\section{QED shift of the quantum defect and of the s-wave phase shift}

A radiative potential confined to the neighbourhood of the nucleus acts on the outer part of an s wave through one number, the change $\delta\mu$ of the quantum defect. We derive this number, establish the premises under which it is constant along a Rydberg series, and use it to obtain the shift of the bottom of an s band and the correction to a pseudopotential.

\subsection{Premises and conventions}

We use Hartree atomic units, in which the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. Energies exclude the rest energy and are measured from the ionisation threshold. A prime denotes $\partial/\partial r$ and a dot $\partial/\partial E$. Three premises are used throughout.

\begin{description}
\item[P1.] One electron moves in a fixed, local, central potential $V(r)$, produced by a point nucleus of charge $Z$, with $Z\alpha<1$, and by a frozen core that does not respond to the perturbation.
\item[P2.] Beyond a core radius $r_c$ the potential is $V=-Z_a/r$, where $Z_a>0$ is the charge of the ion left when the electron is removed. In this outer region, terms of relative order $(E-V)/c^2$ are dropped.
\item[P3.] Self-energy and vacuum polarisation are represented by a real, bounded, energy-independent local potential $\delta V(r)$, which is added to $V$ and treated to first order. It vanishes beyond a radius $r_0<r_c$ and depends on the nucleus but not on the core.
\end{description}

Let $P/r$ and $Q/r$ be the large and small radial components of an $s_{1/2}$ state. The radial Dirac equations are
\begin{equation}
P'=\frac{P}{r}+\Bigl(2c+\frac{E-V}{c}\Bigr)Q,\qquad
Q'=-\frac{Q}{r}-\frac{E-V}{c}\,P .
\label{eq:dirac}
\end{equation}
The regular solution behaves as $r^\gamma$ at the origin, with $\gamma=\sqrt{1-(Z\alpha)^2}$, and its radial density is $\rho=P^2+Q^2$. In the outer region P2 reduces the first equation to $Q=(P'-P/r)/2c$. Inserting this in the second gives
\begin{equation}
P''+2\Bigl(E+\frac{Z_a}{r}\Bigr)P=0,\qquad r\ge r_c .
\label{eq:outer}
\end{equation}

\subsection{A Wronskian identity}

Take two regular solutions, one for $E_1,V_1$ and one for $E_2,V_2$. Differentiate $P_1Q_2-Q_1P_2$ and eliminate the four derivatives with \eqref{eq:dirac}. The terms in $1/r$ and those in $2c$ cancel in pairs, leaving
\begin{equation}
c\,(P_1Q_2-Q_1P_2)'=\bigl[(E_1-V_1)-(E_2-V_2)\bigr](P_1P_2+Q_1Q_2).
\label{eq:identity}
\end{equation}
The combination on the left vanishes at the origin. In the outer region $c\,(P_1Q_2-Q_1P_2)=\frac12\mathcal W[P_1,P_2]$, where $\mathcal W[u,v]=uv'-u'v$ is the Wronskian. Integration from the origin to any $r\ge r_c$ therefore gives
\begin{equation}
\mathcal W[P_1,P_2]=2\int_0^r\bigl[(E_1-V_1)-(E_2-V_2)\bigr](P_1P_2+Q_1Q_2)\,dr .
\label{eq:wronski}
\end{equation}
The interior of the core has been treated relativistically in this step.

We apply \eqref{eq:wronski} twice. First keep the energy fixed and let $V_2=V_1+\delta V$. To first order the two solutions under the integral may be set equal, so that
\begin{equation}
\mathcal W[P,P+\delta P]=2I,\qquad I=\int_0^{r_0}\delta V\,\rho\,dr .
\label{eq:I}
\end{equation}
Next keep the potential fixed and let $E_2-E_1$ tend to zero. This expresses the norm inside a sphere through the wave function on its surface:
\begin{equation}
N(r)\equiv\int_0^r\rho\,dr=-\tfrac12\,\mathcal W[P,\dot P].
\label{eq:norm}
\end{equation}
The logarithmic derivative $L=P'/P$ changes by $\mathcal W[P,\delta P]/P^2$ under any small change $\delta P$. When the potential and the energy change together, \eqref{eq:I} and \eqref{eq:norm} thus give
\begin{equation}
\delta L=\frac{2}{P^2}\,\bigl[I-N(r)\,\delta E\bigr].
\label{eq:dL}
\end{equation}

\subsection{Quantum defect and phase shift}

To define the quantum defect we need two independent solutions of \eqref{eq:outer}. Below threshold write $E=-Z_a^2/2\nu^2$ with $\nu>0$, and $z=2Z_ar/\nu$. The solution that vanishes at the origin and the solution that decays at infinity are
\begin{equation}
f=2\sqrt{Z_a}\,r\,e^{-z/2}\,{}_1F_1(1-\nu;2;z),\qquad
h=\frac{W_{\nu,1/2}(z)}{\sqrt{Z_a}\,\Gamma(\nu)},
\label{eq:fh}
\end{equation}
where ${}_1F_1$ is the confluent hypergeometric function and $W_{\nu,1/2}$ is Whittaker's function. As the partner of $f$ we take
\begin{equation}
g=-\frac{h+f\cos\pi\nu}{\sin\pi\nu},
\label{eq:g}
\end{equation}
defined at integer $\nu$ by its limit. The logarithmic series of Whittaker's function and the reflection formula $\Gamma(\nu)\Gamma(1-\nu)=\pi/\sin\pi\nu$ turn this into
\begin{equation}
\begin{aligned}
g&=-\frac{e^{-z/2}}{\pi\sqrt{Z_a}}\Bigl[1-\nu z\sum_{j=0}^{\infty}\frac{(1-\nu)_j\,z^j}{j!\,(j+1)!}\,b_j\Bigr],\\
b_j&=\ln z+\psi(j+1-\nu)-\pi\cot\pi\nu-\psi(j+1)-\psi(j+2),
\end{aligned}
\label{eq:series}
\end{equation}
with $(a)_j=\Gamma(a+j)/\Gamma(a)$ and $\psi$ the digamma function. At the origin $f\to2\sqrt{Z_a}\,r$ and $g\to-1/(\pi\sqrt{Z_a})$. The Wronskian of two solutions of \eqref{eq:outer} is independent of $r$, so these limits give
\begin{equation}
\mathcal W[f,g]=\frac{2}{\pi}.
\label{eq:fg}
\end{equation}

Above threshold, where $E=k^2/2$, we take the regular and irregular Coulomb waves with the asymptotic forms
\begin{equation}
\begin{gathered}
f\to\sqrt{\frac{2}{\pi k}}\,\sin\theta,\qquad g\to-\sqrt{\frac{2}{\pi k}}\,\cos\theta,\\
\theta=kr+\frac{Z_a}{k}\ln 2kr+\arg\Gamma\Bigl(1-\frac{iZ_a}{k}\Bigr),
\end{gathered}
\label{eq:asym}
\end{equation}
which also satisfy \eqref{eq:fg}. By the threshold limit of the Coulomb functions, $f$ and $g$ tend from either side of $E=0$ to $\sqrt{2r}\,J_1(\sqrt{8Z_ar})$ and $\sqrt{2r}\,Y_1(\sqrt{8Z_ar})$, where $J_1$ and $Y_1$ are Bessel functions.

Outside the core the regular solution of \eqref{eq:dirac} is a combination of $f$ and $g$. We scale it so that
\begin{equation}
P=f\cos\pi\mu-g\sin\pi\mu,\qquad r\ge r_c .
\label{eq:P}
\end{equation}
This fixes the normalisation of $\rho$, $I$ and $N$ from here on. It also defines the quantum defect $\mu(E)$ up to an integer, at every energy, and we choose $\mu$ continuous through the threshold. For $E>0$, \eqref{eq:asym} gives $P\to\sqrt{2/\pi k}\,\sin(\theta+\pi\mu)$. The state is therefore normalised per unit energy, and its s-wave phase shift relative to the Coulomb wave is $\eta=\pi\mu$.

The perturbed solution at the same energy has the form \eqref{eq:P} with $\mu+\delta\mu$ in place of $\mu$. Its Wronskian with the unperturbed solution follows from \eqref{eq:fg} and the addition theorem of the sine:
\begin{equation}
\mathcal W[P,P+\delta P]=-\frac{2}{\pi}\sin(\pi\,\delta\mu).
\end{equation}
To first order the right side is $-2\,\delta\mu$. Comparison with \eqref{eq:I} gives
\begin{equation}
\delta\mu=-\int_0^{r_0}\delta V\,\rho\,dr,\qquad \delta\eta=\pi\,\delta\mu .
\label{eq:dmu}
\end{equation}
A repulsive radiative potential lowers both the quantum defect and the phase shift.

\subsection{Shifts of the bound levels}

Substituting \eqref{eq:g} in \eqref{eq:P} gives, below threshold,
\begin{equation}
P=\frac{f\,\sin\pi(\nu+\mu)+h\,\sin\pi\mu}{\sin\pi\nu}.
\end{equation}
For large $z$, ${}_1F_1(1-\nu;2;z)\sim e^zz^{-1-\nu}/\Gamma(1-\nu)$. By the reflection formula, $f/\sin\pi\nu$ then grows exponentially with a coefficient proportional to $\Gamma(\nu)$, which does not vanish. A bound state requires $\sin\pi(\nu+\mu)=0$, that is,
\begin{equation}
\nu+\mu(E)=n,\qquad E_n=-\frac{Z_a^2}{2(n-\mu)^2}.
\label{eq:rydberg}
\end{equation}
We fix the free integer in $\mu$ by making $n$ the principal quantum number.

The perturbation leaves $n$ unchanged. It changes the function $\mu(E)$ by $\delta\mu$, and it moves the level by $\delta E_n$. Since $d\nu/dE=\nu^3/Z_a^2$, the variation of \eqref{eq:rydberg} is
\begin{equation}
\delta\mu=-\Bigl(\frac{\nu^3}{Z_a^2}+\dot\mu\Bigr)\delta E_n .
\label{eq:level}
\end{equation}
First-order perturbation theory gives $\delta E_n=I/N(\infty)$, so the bracket is the norm $N(\infty)$ of the bound state in the scale set by \eqref{eq:P}.

The shift $\delta\mu$ is taken at fixed energy. The defect assigned to a level, $\mu_n=n-\nu$, changes also because the level moves along the curve $\mu(E)$:
\begin{equation}
\delta\mu_n=\delta\mu+\dot\mu\,\delta E_n=-\frac{\nu^3}{Z_a^2}\,\delta E_n .
\label{eq:dmun}
\end{equation}
The two shifts coincide when $|\dot\mu|\ll\nu^3/Z_a^2$.

\subsection{Constancy along the series and size of the shift}

Equation \eqref{eq:dmu} requires the density at $r<r_0$. We determine it with two further premises, made for all energies under consideration.

\begin{description}
\item[P4.] There is a radius $r_1$ between $r_0$ and $r_c$, with $Zr_1\gg1$, inside which $E-V$ may be replaced by $Z/r$.
\item[P5.] From $r_1$ to a point beyond $r_c$ the motion is classically allowed, nonrelativistic and semiclassical: $P=Ap^{-1/2}\sin(\int p\,dr+\varphi)$, with $p=\sqrt{2(E-V)}$ and constants $A$ and $\varphi$. In the part of this interval beyond $r_c$, $f$ and $g$ have the same form, with equal amplitudes and phases that differ by $\pi/2$.
\end{description}

Two such waves in quadrature have the Wronskian $A^2$, so \eqref{eq:fg} gives $A^2=2/\pi$ for $f$ and $g$. The combination \eqref{eq:P} has the same amplitude, and P5 carries it inward to $r_1$.

Inside $r_1$, P4 turns the second of equations \eqref{eq:dirac} into $P=-(c/Z)(rQ'+Q)$. Insert this in the first and put $x=\sqrt{8Zr}$, so that $r\,d/dr=(x/2)\,d/dx$. The result is Bessel's equation,
\begin{equation}
\Bigl(x\frac{d}{dx}\Bigr)^2Q+(x^2-4\gamma^2)\,Q=0 .
\end{equation}
Its regular solution and the recurrence $x\,dJ_{2\gamma}/dx=xJ_{2\gamma-1}-2\gamma J_{2\gamma}$ give
\begin{equation}
\begin{aligned}
P_0&=\frac{1}{\sqrt Z}\Bigl[\frac{x}{2}J_{2\gamma-1}(x)+(1-\gamma)J_{2\gamma}(x)\Bigr],\\
Q_0&=-\alpha\sqrt Z\,J_{2\gamma}(x).
\end{aligned}
\label{eq:bessel}
\end{equation}
The prefactor is the one demanded by P5. For $x\gg1$ the Bessel functions oscillate with amplitude $\sqrt{2/\pi x}$, so $P_0$ has amplitude $\sqrt{x/2\pi Z}$. This equals $\sqrt{2/\pi p}$, because $p=\sqrt{2Z/r}=4Z/x$.

With $\rho_0=P_0^2+Q_0^2$, equation \eqref{eq:dmu} becomes
\begin{equation}
\delta\mu=-\int_0^{r_0}\delta V\,\rho_0\,dr .
\label{eq:const}
\end{equation}
The right side contains neither $E$, nor $Z_a$, nor any property of the core. Under P1--P5 the shift $\delta\mu$ is therefore the same for all members of the series, for the adjoining continuum, and for all charge states of one element.

We may thus evaluate it in the hydrogen-like ion, for which $Z_a=Z$. As $n\to\infty$ this ion satisfies P4 and P5, with $r_1$ and $r_c$ as large as required. Define the coefficient $F_n$ through the radiative shift of its Dirac $ns$ level,
\begin{equation}
\delta E_n^{\mathrm H}=\frac{\alpha}{\pi}\,\frac{(Z\alpha)^4c^2}{n^3}\,F_n=\frac{\alpha^3Z^4}{\pi n^3}\,F_n,\qquad F=\lim_{n\to\infty}F_n .
\label{eq:F}
\end{equation}
In this limit the bracket of \eqref{eq:level} is asymptotic to $n^3/Z^2$. Hence
\begin{equation}
\delta\mu=-\frac{\alpha^3Z^2}{\pi}\,F,\qquad \delta\eta=-\alpha^3Z^2F,
\label{eq:result}
\end{equation}
and \eqref{eq:level} gives the shift of a valence level of the many-electron atom or ion,
\begin{equation}
\delta E_n=\frac{\alpha^3Z^2F}{\pi\,(\nu^3/Z_a^2+\dot\mu)} .
\label{eq:valence}
\end{equation}

To separate the relativistic enhancement of the density, let $\alpha\to0$ in \eqref{eq:bessel} at fixed $Z$. This gives the Schr\"odinger density $\rho_{\mathrm{nr}}=2rJ_1^2(x)$. Let $F_0$, supposed nonzero, be the coefficient that the same $\delta V$ yields in \eqref{eq:F} with Schr\"odinger wave functions. By \eqref{eq:const},
\begin{equation}
F=F_0\mathcal R,\qquad
\mathcal R=\frac{\int_0^{r_0}\delta V\rho_0\,dr}{\int_0^{r_0}\delta V\rho_{\mathrm{nr}}\,dr},\qquad
\delta\mu=-\frac{\alpha^3Z^2}{\pi}\,F_0\mathcal R .
\label{eq:enh}
\end{equation}
The factor $\mathcal R$ thus multiplies $F_0$, and is already contained in the Dirac coefficient $F$. For $x\ll1$ the leading terms of the Bessel functions, with $(1+\gamma)^2+(Z\alpha)^2=2(1+\gamma)$, give
\begin{equation}
\frac{\rho_0}{\rho_{\mathrm{nr}}}\simeq\frac{2(1+\gamma)}{\Gamma(2\gamma+1)^2}\,(2Zr)^{2\gamma-2},
\end{equation}
which grows towards the nucleus because $\gamma<1$.

The expansion for $x\ll1$ is compared in the figure with the full ratio $\rho_0/\rho_{\mathrm{nr}}$ from \eqref{eq:bessel}, for $Z=79$ and hence $\gamma=0.817$. The power law holds close to the nucleus and overestimates the ratio farther out. For a $\delta V$ that is constant inside an assumed radius $r_0=0.007$ bohr, \eqref{eq:enh} is the average of the full ratio over $r<r_0$ with the weight $\rho_{\mathrm{nr}}$, and its value $\mathcal R=1.70$ is marked by the horizontal line.

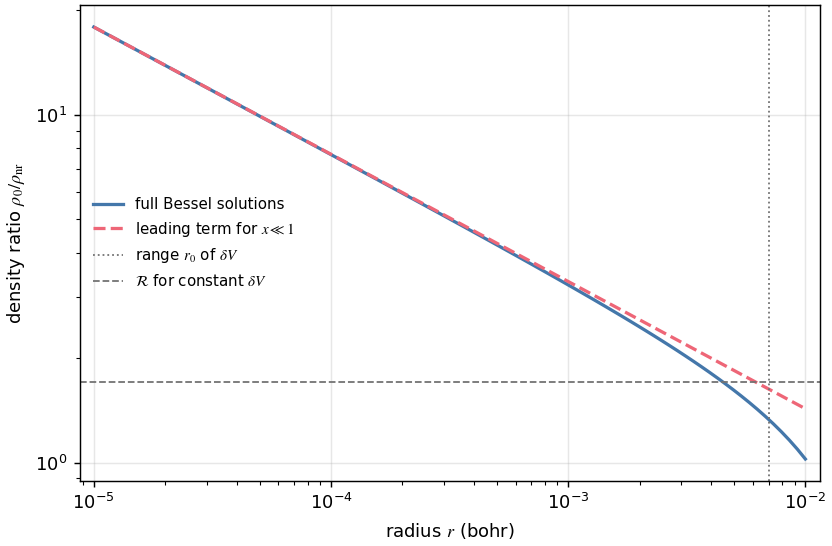

\subsection{Transfer to bands and pseudopotentials}

For the solid we add the Wigner--Seitz premise.

\begin{description}
\item[P6.] The primitive cell is replaced by a sphere of equal volume, of radius $R>r_c$, in which the electron feels the same $V$ and $\delta V$ as in the free atom. The bottom of the s band is the s state whose amplitude $P/r$ has zero slope at $R$.
\end{description}

The energy $E_\Gamma$ of the band bottom is then a root of
\begin{equation}
L(E_\Gamma,R)=\frac1R ,
\label{eq:ws}
\end{equation}
with $P$ given by \eqref{eq:P}. The perturbed state obeys the same condition, so $\delta L=0$ at $R$. Equation \eqref{eq:dL}, with $I=-\delta\mu$, gives
\begin{equation}
\delta E_\Gamma=-\frac{\delta\mu}{N(R)},\qquad
N(R)=\tfrac12\bigl(P'\dot P-P\dot P'\bigr)_{r=R,\;E=E_\Gamma}.
\label{eq:band}
\end{equation}
The norm includes the core, yet it is calculated from the outer Coulomb functions and $\mu(E)$. If P4 and P5 hold both at $E_\Gamma$ and at an atomic level $E_n$ with effective quantum number $\nu_n$, the same $\delta\mu$ enters \eqref{eq:level} and \eqref{eq:band}. Eliminating it gives
\begin{equation}
\frac{\delta E_\Gamma}{\delta E_n}=\frac{\nu_n^3/Z_a^2+\dot\mu(E_n)}{N(R)} .
\label{eq:transfer}
\end{equation}
One atomic level shift, the function $\mu(E)$ and the cell radius thus determine the shift of the band bottom.

A muffin-tin description continues the potential beyond $R$ by a constant $V_m$. For $E>V_m$ the outer wave is proportional to $\sin(qr+\eta_m)$, with $q=\sqrt{2(E-V_m)}$, so that $L=q\cot(qR+\eta_m)$ at $R$. At fixed energy this gives $\delta L=-(q^2+L^2)\,\delta\eta_m/q$, while \eqref{eq:dL} gives $\delta L=-2\,\delta\mu/P^2$. Therefore
\begin{equation}
\delta\eta_m=\frac{2q\,\delta\mu}{q^2P(R)^2+P'(R)^2}.
\label{eq:mt}
\end{equation}
If $V_m=V(R)$ and the semiclassical form of P5 extends to $R$, the denominator is $2q/\pi$ and $\delta\eta_m=\pi\,\delta\mu$. As $q\to0$ with $P'(R)\ne0$, the shift $\delta\eta_m$ instead vanishes in proportion to $q$.

Finally, consider a local s-channel pseudopotential that equals $V$ beyond $r_c$. At a reference energy, let its regular Schr\"odinger solution $P_{\mathrm{ps}}$ coincide there with $P$. Subtracting two Schr\"odinger equations gives \eqref{eq:wronski} without the term $Q_1Q_2$, so \eqref{eq:dmu} holds with $P_{\mathrm{ps}}^2$ in place of $\rho$. A correction $\delta V_{\mathrm{ps}}$ confined to the core therefore reproduces the radiative shift at that energy when
\begin{equation}
\int_0^{r_c}\delta V_{\mathrm{ps}}\,P_{\mathrm{ps}}^2\,dr=-\delta\mu .
\label{eq:ps}
\end{equation}
Suppose that the pseudopotential also conserves the norm, $\int_0^{r_c}P_{\mathrm{ps}}^2\,dr=N(r_c)$, and that the reference energy is $E_\Gamma$. Then it has the same $N(R)$, and hence the same $\delta E_\Gamma$. In that case \eqref{eq:ps} is met by a constant step inside the core, of height
\begin{equation}
U_{\mathrm{ps}}=-\frac{\delta\mu}{N(r_c)} .
\label{eq:step}
\end{equation}

Equations \eqref{eq:dmu}, \eqref{eq:level} and \eqref{eq:ps} rest on P1--P3, and \eqref{eq:band} on these and P6. The constant value \eqref{eq:result} and the transfer formula \eqref{eq:transfer} require P4 and P5 as well.

\subsection{Illustration: the s-band bottom of a gold-like metal}

Take a model monovalent metal with the nuclear charge of gold, $Z=79$, with $Z_a=1$ and a valence shell $n=6$. The remaining parameters are assumed: an energy-independent quantum defect $\mu=4.8$, a core radius $r_c=1.0$ bohr, a cell radius $R=3.0$ bohr, and a coefficient $F=2$. The radiative potential is assumed to have a constant height $U_0$ inside $r_0=0.007$ bohr, and P4 and P5 are assumed to hold from the band bottom to just above threshold. All the following numbers belong to this model.

Equation \eqref{eq:result} gives
\begin{equation}
\delta\mu=-0.00154,\qquad \delta\eta=-0.00485\ \text{rad}.
\end{equation}
With $\gamma=0.817$ in \eqref{eq:bessel}, equation \eqref{eq:const} requires $U_0=60.0$ hartree. The density enhancement \eqref{eq:enh} is $\mathcal R=1.70$, so the same potential has $F_0=1.18$.

In the free atom the $6s$ level has $\nu=1.2$ and lies at −9.45 eV. Its norm is $N(\infty)=\nu^3/Z_a^2=1.73$, and \eqref{eq:valence} raises it by 24.3 meV. The same $\delta\mu$ raises the $7s$ level by 3.95 meV.

In the cell, we solve \eqref{eq:ws} with the functions \eqref{eq:fh} and \eqref{eq:series}. The root next below the $6s$ level is $\nu=0.9900$, or $E_\Gamma=-13.9$ eV. Its classical turning point, $Z_a/|E_\Gamma|=1.96$ bohr, lies outside the core, as P5 requires. At this energy \eqref{eq:norm} gives $N(r_c)=0.215$ and $N(R)=2.51$. By \eqref{eq:step}, a norm-conserving pseudopotential carries the radiative correction as a core step of height $U_{\mathrm{ps}}=196$ meV. Equation \eqref{eq:band} gives the shift of the band bottom,
\begin{equation}
\delta E_\Gamma=16.8\ \text{meV}.
\end{equation}
This is 0.689 times the shift of the atomic $6s$ level: the same $\delta\mu$ is divided by a norm that is larger in the cell than in the free atom.